# Appendix: The temperature-independent bulk modulus in the reconstruction of G(T,P)

The Gibbs energy of a phase can be rebuilt from its heat capacity along one isobar and its volume as a function of temperature and pressure. With a Murnaghan volume, the pressure term has a closed form. This appendix examines one assumption that simplifies this form further: that the bulk modulus at the reference pressure does not depend on temperature. The correction is derived for the Gibbs energy, followed through to entropy and heat capacity, and evaluated for a model gate-oxide crystal at 10 GPa.

## 1. Premises and the result

The system is a single crystalline phase of fixed composition under hydrostatic pressure. All extensive quantities are per mole of formula units. The expansivity and the isothermal bulk modulus are

$$\alpha=\frac1V\left(\frac{\partial V}{\partial T}\right)_P,\qquad K=-V\left(\frac{\partial P}{\partial V}\right)_T .$$

The reference pressure is $P_0$, the reference temperature is $T_r$, and $p=P-P_0$ and $\theta=T-T_r$ are measured from them. A subscript 0 marks values at $P_0$.

From $dG=-S\,dT+V\,dP$, integration along the isotherm gives

$$G(T,P)=G(T,P_0)+J(T,P),\qquad J=\int_{P_0}^{P}V(T,P')\,dP'. \tag{1}$$

The first term follows from $H$ and $S$ on the reference isobar. With $H_r$ and $S_r$ their values at $(T_r,P_0)$,

$$G(T,P_0)=H_r-TS_r+\int_{T_r}^{T}C_P(T',P_0)\left(1-\frac{T}{T'}\right)dT'. \tag{2}$$

Two differentiations of (2) return $-T\,\partial^2G/\partial T^2=C_P$ at $P_0$. At other pressures the heat capacity is no longer free. Equality of the mixed derivatives of $G$ requires

$$\left(\frac{\partial C_P}{\partial P}\right)_T=-T\left(\frac{\partial^2V}{\partial T^2}\right)_P=-TV\left[\alpha^2+\left(\frac{\partial\alpha}{\partial T}\right)_P\right]. \tag{3}$$

The Murnaghan form assumes $K=K_0(T)+K'p$, where $K'$ is independent of temperature and pressure, and here $K'>1$. Integrating $\partial\ln V/\partial P=-1/K$ gives

$$V(T,P)=V_0(T)\left[1+\frac{K'p}{K_0(T)}\right]^{-1/K'}. \tag{4}$$

A second integration gives the pressure term,

$$J=V_0K_0\,F\!\left(\frac{p}{K_0}\right),\qquad F(x)=\frac{(1+K'x)^{1-1/K'}-1}{K'-1}. \tag{5}$$

In (5), $V_0$ and $K_0$ are both to be taken at the temperature $T$ of the isotherm.

## 2. Where the assumption enters

The simplification replaces $K_0(T)$ in (5) by the single number $K_r=K_0(T_r)$, while $V_0(T)$ keeps its thermal expansion. The isotherms at different temperatures then share one compression curve $V/V_0$, and $J$ depends on temperature through the factor $V_0(T)$ alone.

This is also a statement about expansivity. Since $\alpha$ and $-1/K$ are the two first derivatives of $\ln V$,

$$\left(\frac{\partial\alpha}{\partial P}\right)_T=-\left(\frac{\partial(1/K)}{\partial T}\right)_P=\frac{1}{K^2}\left(\frac{\partial K}{\partial T}\right)_P. \tag{6}$$

A bulk modulus without temperature dependence therefore means an expansivity without pressure dependence. The assumption enters the Gibbs energy through $K_0$ in (5), and it enters the integrability condition (3) through $\alpha$ and its temperature derivative.

To drop it, let the modulus fall linearly with temperature,

$$K_0(T)=K_r-b\,\theta,\qquad b>0,\quad K_0(T)>0. \tag{7}$$

Differentiating the logarithm of (4) at fixed pressure gives

$$\alpha(T,P)=\alpha_0-\frac{b\,p}{K_0\,(K_0+K'p)}. \tag{8}$$

Compression now lowers the expansivity, in agreement with the sign in (6).

## 3. The first correction to the Gibbs energy

The correction is the change of $J$ when $K_r$ is replaced by $K_0(T)$ at fixed $T$, $p$ and $V_0(T)$. Its first term is the derivative of (5) with respect to the modulus times $K_0(T)-K_r=-b\theta$. Since $F'(x)=(1+K'x)^{-1/K'}$, that derivative is

$$\frac{\partial J}{\partial K_0}=V_0\,g\!\left(\frac{p}{K_0}\right),\qquad g(x)=F(x)-x(1+K'x)^{-1/K'}. \tag{9}$$

With $x=p/K_r$, the first correction is

$$\boxed{\;\delta G_1=-V_0(T)\,b\,\theta\,g(x)\;} \tag{10}$$

Its sign follows from

$$g(0)=0,\qquad g'(x)=x\,(1+K'x)^{-1-1/K'}, \tag{11}$$

so that $g>0$ for $x>0$. Above the reference temperature the correction lowers $G$: a softer crystal has a smaller volume at each pressure along the isotherm, and the integral of $V\,dP$ is smaller. At $P_0$ the correction vanishes, so (2) is untouched.

Expanding (11) in powers of $x$ and integrating gives

$$g(x)=\frac{x^2}{2}-\frac{K'+1}{3}x^3+\dots,\qquad \delta G_1\simeq-\frac{V_0\,b\,\theta\,p^2}{2K_r^2}. \tag{12}$$

The correction thus begins with the square of the pressure, whereas $J$ begins with $V_0p$.

The next term in the modulus change needs the second derivative,

$$\frac{\partial^2J}{\partial K_0^2}=-\frac{V_0}{K_0}\,h\!\left(\frac{p}{K_0}\right),\qquad h(x)=x^2(1+K'x)^{-1-1/K'}, \tag{13}$$

which contributes

$$\delta G_2=-\frac{V_0\,b^2\theta^2}{2K_r}\,h(x). \tag{14}$$

Because (13) is negative for $p>0$, $J$ is a concave function of the modulus and lies below its tangent at $K_r$. The full correction is therefore more negative than $\delta G_1$ at any $T\neq T_r$.

## 4. Entropy and heat capacity

Temperature derivatives of $G$ respond more strongly to the assumption than $G$ itself. For this section $\alpha_0$ is taken as constant, so that $V_0(T)=V_r\,e^{\alpha_0\theta}$ with $V_r=V_0(T_r)$. The softening is expressed by the dimensionless ratio

$$\delta=\frac{b}{\alpha_0K_0(T)}, \tag{15}$$

and $y=p/K_0(T)$ is the pressure scaled with the modulus at the temperature of interest.

The entropy change on compression is $\Delta S=-(\partial J/\partial T)_P$. Differentiating (5) with (7) and (9) gives

$$\Delta S=-\alpha_0V_0K_0\left[F(y)-\delta\,g(y)\right]. \tag{16}$$

The term with $\delta$ is missing when the modulus is fixed. To leading order in $y$, it removes the fraction $\delta y/2$ of the entropy change. It is present even at $T=T_r$, where $\delta G_1$ vanishes. Choosing the fixed modulus equal to $K_0(T)$ at one temperature therefore repairs $G$ at that temperature but leaves its slope in error.

The corresponding change of heat capacity, $\Delta C_P=-T(\partial^2J/\partial T^2)_P$, is

$$\Delta C_P=-T\alpha_0^2V_0K_0\left[F(y)-2\delta\,g(y)-\delta^2h(y)\right]. \tag{17}$$

The term in $\delta^2$ comes from the second derivative (13). It cannot be obtained from $\delta G_1$, which is linear in $b$. In $G$ the quadratic contribution carries the factor $\theta^2$, but two temperature derivatives turn this factor into 2, and a contribution remains at $\theta=0$. A first correction to $C_P$ must therefore retain $\delta G_2$ along with $\delta G_1$.

For small $y$, (17) becomes

$$\Delta C_P\simeq-T\alpha_0^2V_0\left[p-\left(1+2\delta+2\delta^2\right)\frac{p^2}{2K_0}\right]. \tag{18}$$

With the modulus fixed at $K_0$, the round bracket would be 1. The same result follows from (3): by (8) the expansivity falls with pressure, and for $p>0$ its temperature derivative is negative,

$$\left(\frac{\partial\alpha}{\partial T}\right)_P=-\frac{b^2p\,(2K_0+K'p)}{K_0^2(K_0+K'p)^2}. \tag{19}$$

Inserting (8) and (19) into (3) and integrating over pressure reproduces (17).

## 5. Size in a model gate oxide at 10 GPa

The model crystal is compressed from $P_0=$ 0.1 MPa to 10 GPa at $T=$ 1000 K, with $T_r=$ 300 K. Its parameters are assumed, and the results below belong to this model:

| Assumed parameter | Value |
|---|---|
| $V_r$ | 20 cm³/mol |
| $K_r$ | 200 GPa |
| $K'$ | 4 |
| $\alpha_0$, constant | 2.5 × 10⁻⁵ K⁻¹ |
| $b$ | 0.015 GPa/K |

At 1000 K the modulus has fallen to $K_0=$ 189.5 GPa, and the molar volume at $P_0$ has risen to 20.35 cm³/mol. The scaled pressure is $x=$ 0.0500 with the reference modulus and $y=$ 0.0528 with the actual one. The softening ratio is $\delta=$ 3.17. Equation (8) gives an expansivity of 2.16 × 10⁻⁵ K⁻¹ at the upper pressure.

Equation (10) yields

$$\delta G_1=-V_0\,b\,\theta\,g(x),$$

with the value −229 J/mol. The full difference between (5) with $K_0(T)$ and (5) with $K_r$ is −241 J/mol. The first correction therefore captures 95.1 percent of the effect, and $\delta G_2$ adds −11.2 J/mol.

The table compares three treatments. The middle column adds to the fixed-modulus value the contribution of $\delta G_1$ and its temperature derivatives.

| Change from $P_0$ to $P$ | Fixed $K_r$ | With $\delta G_1$ | Full $K_0(T)$ |
|---|---:|---:|---:|
| $J$ (kJ/mol) | 198.82 | 198.59 | 198.58 |
| $\Delta S$ (J/(mol K)) | -4.97 | -4.64 | -4.60 |
| $\Delta C_P$ (J/(mol K)) | -0.124 | -0.108 | -0.053 |

The full correction amounts to 0.12 percent of $J$. Most of $J$, however, is already present at the reference temperature. The part that the fixed-modulus formula assigns to heating is

$$J_{\mathrm{th}}=\left[V_0(T)-V_r\right]K_rF(x),$$

which equals 3.45 kJ/mol. Relative to this thermal part, the correction is 7.0 percent. The size of the error thus depends on the use of $G$: the total pressure term changes by a smaller fraction than its temperature-dependent part.

The entropy change on compression shrinks in magnitude by 7.4 percent. The heat-capacity change shrinks by 57 percent, which is more than half. In (17) the term in $\delta^2$ is larger than the term in $2\delta$ for these parameters, so the heat capacity obtained from $\delta G_1$ alone misses the larger part of the correction. The quantity being corrected is itself small: the fixed-modulus value of $|\Delta C_P|$ is below one fiftieth of the gas constant.

The fixed-modulus heat-capacity change is compared with the one corrected by $\delta G_1$ and the full one as the upper pressure varies, at $T=$ 1000 K and with the other model parameters unchanged. The first two continue to fall with pressure, whereas the full $\Delta C_P$ passes through a minimum and turns back towards zero.

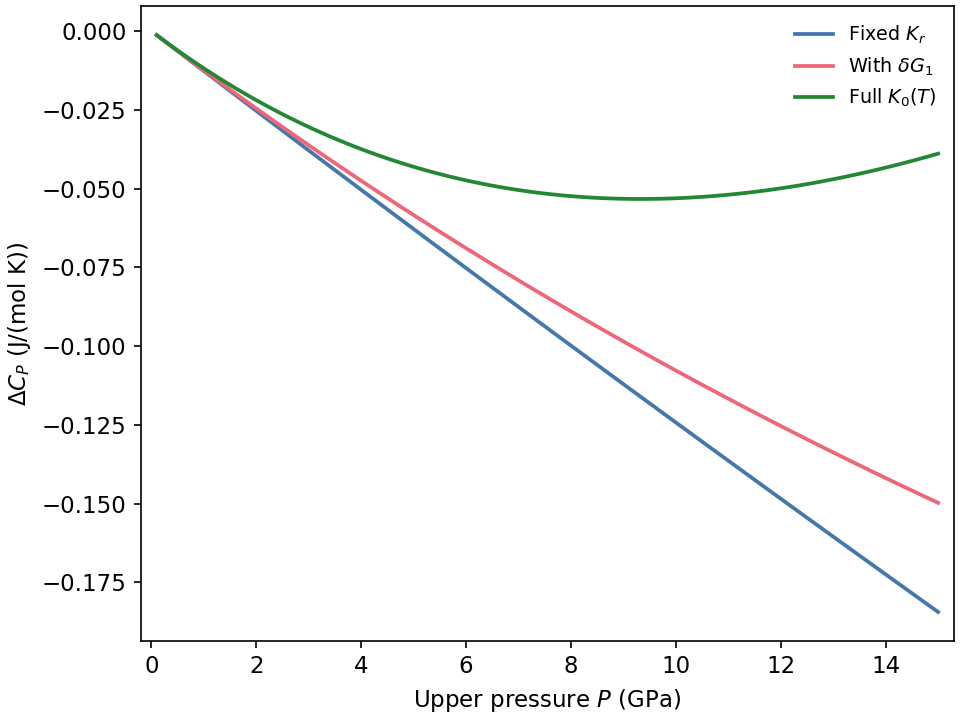

## 6. Displacement of a phase boundary

Phase equilibrium depends on differences of $G$, so the corrections of the two phases partly cancel when they have the same sign. Let phase A be the crystal above and phase B a denser polymorph of the same composition. At a fixed temperature, suppose the fixed-modulus reconstruction places their equilibrium at $P$. Adding the corrections changes $G_B-G_A$ at that pressure by $\delta G_{1,B}-\delta G_{1,A}$. Equilibrium is restored by a pressure shift $\delta P$ that satisfies, to first order,

$$\delta G_{1,B}-\delta G_{1,A}+(V_B-V_A)\,\delta P=0,$$

and hence

$$\delta P=-\frac{\delta G_{1,B}-\delta G_{1,A}}{V_B-V_A}. \tag{20}$$

For B, assume $V_r=$ 19 cm³/mol and $K_r=$ 230 GPa, with $K'$, $\alpha_0$ and $b$ as for A. The difference $G_B-G_A$ at $P_0$ and 1000 K is set to 9.40 kJ/mol, which puts the fixed-modulus equilibrium at 10 GPa.

The first corrections are −229 J/mol for A and −168 J/mol for B. Phase A is lowered more, so its stability field expands towards higher pressure. Equation (20) gives $\delta P=$ 70.5 MPa. Solving the equilibrium condition with the full $K_0(T)$ of both phases gives 76.5 MPa.

The differences in this example show how the cancellation works. The Gibbs-energy correction common to both phases does not move the boundary; the remainder is divided by the volume difference. A small correction to each $G$ can therefore still displace the boundary appreciably if $|V_B-V_A|$ is small and the two corrections differ.

## 7. Conditions for using the correction

Equation (10) rests on the Murnaghan form with constant $K'$ and on a modulus change small enough for the linear term in $b\theta$ to be retained alone. The next term, (14), provides the test: the ratio

$$\frac{\delta G_2}{\delta G_1}=\frac{b\,\theta}{K_r}\,\frac{h(x)}{2g(x)}$$

tends to $b\theta/K_r$ at low pressure. The relative change of the modulus thus sets the relative size of the first omitted term.

If $K_0(T)$ is known, inserting it directly in (5) includes all orders in $b\theta$. The integrability condition (3) then fixes the heat capacity at pressure, and no separate pressure-dependent $C_P$ may be added. With the linear modulus (7) and constant $\alpha_0$, equations (16) and (17) give the entropy and heat-capacity changes that belong to the same Gibbs energy.